# How does the geometric potential scale, and can it trap electrons in a corrugated Si nanomembrane?

A particle squeezed onto a curved wire or sheet is said to feel an attractive potential quadratic in the curvature. I would like to apply this to a corrugated Si nanomembrane, which I model as an unstrained layer with one parabolic band of assumed isotropic effective mass $m$ = 0.2 $m_e$. The thickness is $d$ = 2 nm, the period measured along the sheet is $L$ = 60 nm, and the largest tilt is $\theta_0$ = 0.5 rad.

Which dimensionless numbers control the problem, what happens when each is small or large, and where are the crossovers? If I shrink the corrugation, do the electrons end up trapped in the crests and troughs?

## Answer

Shrinking the whole shape multiplies the Hamiltonian, and with it every energy level, by one common factor, so it leaves the shape of every eigenstate unchanged. In a thin layer, the localisation of these states is set by the bend angles and by how strongly the curvature is concentrated.

### 1. The potential

Take noninteracting particles between hard walls at normal distance $u=\pm d/2$ from a smooth mid-surface. Its principal curvatures $k_1,k_2$ count as positive when the centre of curvature lies at $u>0$. The layer does not intersect itself, and $|k_i|d<2$.

The volume element is $J\,dA\,du$, with $J=(1-k_1u)(1-k_2u)$. Write the wave function as $\psi=\chi/\sqrt J$, so that $|\chi|^2dA\,du$ is the probability. The normal part of the Laplacian becomes

$$\frac{1}{\sqrt J}\,\partial_u\!\left(J\,\partial_u\frac{\chi}{\sqrt J}\right)=\partial_u^2\chi+\left[\frac{(\partial_uJ)^2}{4J^2}-\frac{\partial_u^2J}{2J}\right]\chi .$$

At $u=0$ the bracket equals $(k_1+k_2)^2/4-k_1k_2=(k_1-k_2)^2/4$.

As $d\to0$ at fixed shape, the tangential part tends to the intrinsic Laplacian $\nabla_S^2$. The transverse modes decouple because their spacing grows as $d^{-2}$. Measuring energy from the lowest one, $E_\perp=\pi^2\hbar^2/2md^2$, gives

$$H=-\frac{\hbar^2}{2m}\nabla_S^2+V,\qquad V=-\frac{\hbar^2}{8m}(k_1-k_2)^2 .$$

For a wire of circular cross-section, described in a frame that does not twist about the tangent, $J=1-\mathbf k\cdot\mathbf u$ with $\mathbf k$ the curvature vector. The same substitution gives $V=-\hbar^2k^2/8m$.

A sheet corrugated along one direction has $k_1=k(s)$ and $k_2=0$, where $s$ is arc length. Motion along the ridges is free, and the levels and gaps below refer to zero momentum in that direction. Wire and sheet then obey the same equation:

$$-\chi''-\frac{k(s)^2}{4}\chi=\frac{2mE}{\hbar^2}\chi .\tag{1}$$

### 2. Dimensional analysis

The period supplies a wave number $q=2\pi/L$ and an energy $E_q=\hbar^2q^2/2m$. With $w$ the length of an individual bend, every level has the form

$$E=E_q\,f(\theta_0,\;qd,\;w/L),$$

and, for Boltzmann statistics, thermal averages per particle depend in addition on $k_BT/E_q$.

A bend through an angle $\varphi$ has $k\sim\varphi/w$. Its potential, of order $\hbar^2\varphi^2/mw^2$, competes with a localisation energy of order $\hbar^2/mw^2$. The ratio is of order $\varphi^2$, from which $\hbar$, $m$ and the size have cancelled. Sections 3 to 5 use equation (1), with the limit $d\to0$ taken first.

### 3. One bend: small and large angle

Let an infinite wire be straight outside a finite region, and put $U=k^2/4$. The trial function $\sqrt\lambda\,e^{-\lambda|s|}$ gives $2mE/\hbar^2=\lambda^2-\lambda\int Ue^{-2\lambda|s|}ds$. This is negative for small $\lambda$, so any such bend binds a state.

With $E=-\hbar^2\kappa^2/2m$, equation (1) is equivalent to

$$\kappa\,\chi(s)=\frac12\int e^{-\kappa|s-s'|}\,U(s')\chi(s')\,ds' .$$

For a weak bend, replacing the exponential by 1 makes $\chi$ constant across the bend and gives $\kappa_0=\frac12\int U\,ds$. Treating the next term, $-\kappa|s-s'|$, in first order gives

$$\kappa=\underbrace{\frac18\int k^2ds}_{\kappa_0}-\frac1{64}\iint k(s)^2\,|s-s'|\,k(s')^2\,ds\,ds'+\dots$$

Constant curvature $k=\varphi/w$ over a length $w$ makes a square well. Inside it $\chi=\cos(2\xi s/w)$, and matching to the decaying tails requires

$$\xi=\frac\varphi4\cos\xi,\qquad \kappa=\frac{\varphi}{2w}\sin\xi,\qquad 0<\xi<\frac\pi2 .$$

**Small angle.** Expanding in $\varphi$ reproduces the general series:

$$\kappa=\frac{\varphi^2}{8w}\left(1-\frac{\varphi^2}{24}+\dots\right),\qquad E=-\frac{\hbar^2\varphi^4}{128\,mw^2}\left(1-\frac{\varphi^2}{12}+\dots\right).$$

The state extends over $1/\kappa\simeq8w/\varphi^2$, far beyond the bend.

**Large angle.** For a wire coiled out of the plane, $\varphi=kw$ can exceed a full turn. Then $\xi\simeq(\pi/2)(1-4/\varphi)$ and

$$E=-\frac{\hbar^2k^2}{8m}+\frac{\pi^2\hbar^2}{2mw^2}\left(1-\frac8\varphi+\dots\right).$$

**Crossover.** A second state binds when the well holds half a wavelength at zero energy, $kw/2=\pi$. This places the change from a shallow to a deep well at $\varphi=2\pi$.

### 4. Smooth corrugation: small and large tilt

Let the tangent angle be $\theta_0\sin qs$, so that $k=k_0\cos qs$ with $k_0=\theta_0q$. Then

$$V=-\Delta_0(1+\cos2qs),\qquad \Delta_0=\frac{\hbar^2k_0^2}{16m}.$$

Crests and troughs attract equally. The potential therefore has period $L/2$, and the first zone boundary lies at wave number $q$. With $x=qs$ and $\varepsilon=E/E_q$, equation (1) becomes a Mathieu equation:

$$-\frac{d^2\chi}{dx^2}-2\eta(1+\cos2x)\chi=\varepsilon\chi,\qquad \eta=\frac{\theta_0^2}{16}.$$

**Small tilt.** The cosine couples $e^{inx}$ to $e^{i(n\pm2)x}$ with matrix element $-\eta$. The constant state has two such partners at kinetic energy 4, so the band bottom is

$$\varepsilon_0=-2\eta-\frac{\eta^2}{2}+\dots$$

At the zone boundary, $\cos x$ and $\sin x$ have diagonal energies $1-2\eta\mp\eta$. Coupling to $\cos3x$ and $\sin3x$ shifts them by $-\eta^2/(8\pm\eta)$, through third order. Their difference is the first gap:

$$\Delta=\Delta_0\left(1-\frac{\eta^2}{64}+\dots\right),\qquad \Delta_0=2\eta E_q .$$

**Large tilt.** This limit and the crossover below are formal for a sheet, which intersects itself if $\theta_0\ge\pi$. Indeed, $|k|$ falls away from a crest, so by the time the tangent has turned through $\pi$ the profile has crossed its mirror image about that crest. Near a minimum the potential in the Mathieu equation is $-4\eta+4\eta x^2-\frac43\eta x^4+\dots$. The oscillator has ground energy $2\sqrt\eta$ and $\langle x^4\rangle=3/(16\eta)$, so

$$\varepsilon_0=-\frac{\theta_0^2}{4}+\frac{\theta_0}{2}-\frac14+\dots$$

**Crossover.** The coupling equals the width of the lowest free band at $\eta=1$, that is, at $\theta_0=4$ rad. A sheet without overhangs has $\theta_0\le\pi/2$, hence $\eta\le\pi^2/64$ = 0.154. Such a sheet stays on the weak side of the crossover at any period.

### 5. Concentrating the curvature

Now take flat facets of tilt $\pm\theta_0$, joined by creases of length $w$ and angle $\varphi=2\theta_0$ at spacing $\ell=L/2$. In the limit of small $\varphi$ and $w/\ell$ at fixed $\kappa_0$, each crease contributes $-2\kappa_0\delta(s)$ to the operator in (1). The remaining parameter is

$$\Lambda=\kappa_0\ell=\frac{\theta_0^2L}{4w}.$$

Put $E=-\hbar^2\gamma^2/2m$. Measured from the middle of a facet, the states at the edges of the lowest band are $\cosh\gamma s$ and $\sinh\gamma s$. The slope jumps by $-2\kappa_0\chi$ at each crease, which gives

$$\gamma\tanh\frac{\gamma\ell}{2}=\kappa_0\quad\text{(bottom)},\qquad \gamma\coth\frac{\gamma\ell}{2}=\kappa_0\quad\text{(top)}.$$

**Small $\Lambda$.** Expanding the first condition gives

$$E_{\rm bottom}=-\frac{\hbar^2\kappa_0}{m\ell}\left(1+\frac\Lambda6+\dots\right),$$

whose leading term is the spatial average of $V$.

**Large $\Lambda$.** The two roots are $\gamma\simeq\kappa_0(1\pm2e^{-\Lambda})$. They enclose a narrow band around the single-crease level, of width $(4\hbar^2\kappa_0^2/m)\,e^{-\Lambda}$.

**Crossover.** As $\gamma\to0$, the left side of the second condition tends to $2/\ell$. The whole band therefore lies below the facet potential when $\Lambda>2$, which means

$$w<w_*=\frac{\theta_0^2L}{8}.$$

A crease of length $w_*$ has $kd=16d/(\theta_0L)$. Reaching this regime with a thin layer thus requires $L\gg16d/\theta_0$.

### 6. Finite thickness

For $J=1-k(s)u$, the substitution $\psi=\chi/\sqrt J$ in the full Laplacian gives

$$\frac{2mH}{\hbar^2}=-\partial_s\frac1{J^2}\partial_s-\partial_u^2-\frac{k^2}{4J^2}-\frac{uk''}{2J^3}-\frac{5u^2k'^2}{4J^4}.$$

**Small thickness.** The lowest transverse mode, $\cos(\pi u/d)$, has $\langle u\rangle=0$ and

$$\sigma^2=\langle u^2\rangle=\left(\frac1{12}-\frac1{2\pi^2}\right)d^2 .$$

Terms linear in $u$ connect it to other modes with elements of order $d$, across spacings of order $d^{-2}$, so they enter at order $d^4$. Through order $d^2$ we can therefore average over $u$ and subtract $E_\perp$:

$$\frac{2mH}{\hbar^2}=-\partial_s(1+3\sigma^2k^2)\partial_s-\frac{k^2}{4}-\sigma^2\left(\frac34k^4+\frac32kk''+\frac54k'^2\right).\tag{2}$$

For $k=k_0\cos qs$, the element of (2) between $e^{iqs}$ and $e^{-iqs}$ is $-k_0^2/16$ at zero thickness. The kinetic correction, the two terms with derivatives of $k$, and the quartic term add $\sigma^2k_0^2$ times $-3q^2/4$, $11q^2/16$ and $-3k_0^2/16$, respectively. The gap is twice the magnitude of the sum, and with the correction from section 4 it reads

$$\Delta=\Delta_0\left[1+\sigma^2(q^2+3k_0^2)-\frac{\eta^2}{64}+\dots\right].\tag{3}$$

**Large thickness.** Two conditions bound the single-mode description. At $k_0d=2$, $J$ vanishes on the inner wall. At $qd=\sqrt3\,\pi$, the flat-layer spacing $3E_\perp$ equals $E_q$, so the second transverse mode reaches the energy of the first gap.

**Uneven thickness.** A slow modulation $\delta d\,\cos2qs$ shifts the local $E_\perp$ with amplitude $2E_\perp\delta d/d$. This equals the geometric amplitude $\Delta_0$ at

$$\frac{\delta d}{d}=\frac{(k_0d)^2}{16\pi^2}.$$

Thinning the layer therefore improves (3) while tightening the required uniformity as $\delta d\propto d^3$.

### 7. Low and high temperature

Take Boltzmann statistics in the lowest transverse mode of the thin, smoothly corrugated sheet. To first order in $\Delta_0$, the density per unit area of the sheet is $\bar n\,(1+C\cos2qs)$.

In the first-order expansion of $e^{-H/k_BT}$, a particle spends a fraction $1-t$ of the imaginary-time interval at wave number $p$ and a fraction $t$ at $p+2q$. Completing the square in $(1-t)p^2+t(p+2q)^2$ leaves $4q^2t(1-t)$, so the Gaussian integral over $p$ gives

$$C=\frac{\Delta_0}{k_BT}\int_0^1\exp\left[-\frac{4E_q}{k_BT}\,t(1-t)\right]dt .$$

At low temperature we expand about the two endpoints, and at high temperature we expand the exponential:

$$C\simeq\eta\left(1+\frac{k_BT}{2E_q}\right)\quad(k_BT\ll E_q),$$

$$C\simeq\frac{\Delta_0}{k_BT}\left(1-\frac{2E_q}{3k_BT}\right)\quad(k_BT\gg E_q).$$

The leading terms cross at $k_BT=2E_q$. The period thus sets the crossover temperature, and the tilt sets the contrast $\eta$ reached on cooling.

### 8. Numbers for the membrane

These values belong to the model with the assumed mass. Your tilt gives $\eta$ = 0.0156, and your thickness gives $E_\perp$ = 470 meV. Holding both fixed and varying the period gives:

| $L$ (nm) | $1/k_0$ (nm) | $E_q$ (meV) | $\Delta_0$ (meV) | $\sigma^2(q^2+3k_0^2)$ | $2E_q/k_B$ (K) |
|---|---|---|---|---|---|
| 30 | 9.55 | 8.36 | 0.261 | 0.0100 | 194 |
| 60 | 19.1 | 2.09 | 0.0653 | 0.00251 | 48.5 |
| 120 | 38.2 | 0.522 | 0.0163 | 6.27 × 10⁻⁴ | 12.1 |

For your period of 60 nm:

- **Gap.** Equation (3) gives 0.06545 meV, and diagonalising (2) in plane waves gives 0.06545 meV.
- **Thickness.** The two bounds lie at 38.2 nm and 52.0 nm, both more than ten times your thickness. A thickness modulation of amplitude 1.39 × 10⁻⁴ nm would match the geometric amplitude.
- **Temperature.** The density contrast is $C$ = 0.0175 at 4 K, below the crossover, and 0.00239 at 300 K, above it.
- **One crease.** An isolated crease of angle $2\theta_0$ and length 10 nm has $1/\kappa$ = 83.2 nm, against the leading estimate $1/\kappa_0$ = 80 nm. It binds by 0.0275 meV.
- **Many creases.** The estimate for a narrow band requires $w$ below $w_*$ = 1.88 nm. There $kd$ = 1.07, which violates the premise $kd\ll1$.

With the smooth corrugation of section 4 and Boltzmann statistics, the electrons in your model membrane thus occupy extended Bloch states, and their density is weakly modulated. Under these premises and in the thin limit, shortening the period at fixed tilt raises the gap as $L^{-2}$, while the density contrast for $k_BT\ll E_q$ stays at $\theta_0^2/16$ to leading order.

Comparing the density contrast $C(T)$ of section 7 for periods of 30, 60 and 120 nm, at fixed $\theta_0$ = 0.5 rad and $m$ = 0.2 $m_e$, shows that shrinking the corrugation only shifts the curve to higher temperature. On cooling, each curve passes through a shallow maximum of the same height and then approaches the same small value, $\eta$ = 0.0156. For your period the plot also shows the leading terms $\eta$ and $\Delta_0/k_BT$, which meet at $2E_q/k_B$ = 48.5 K.

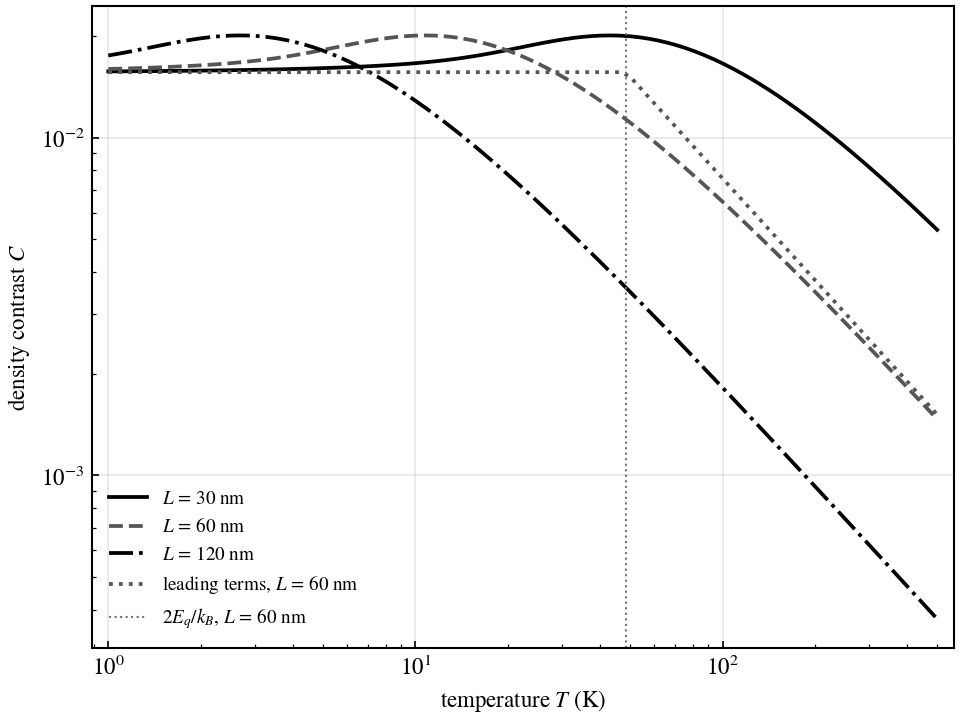

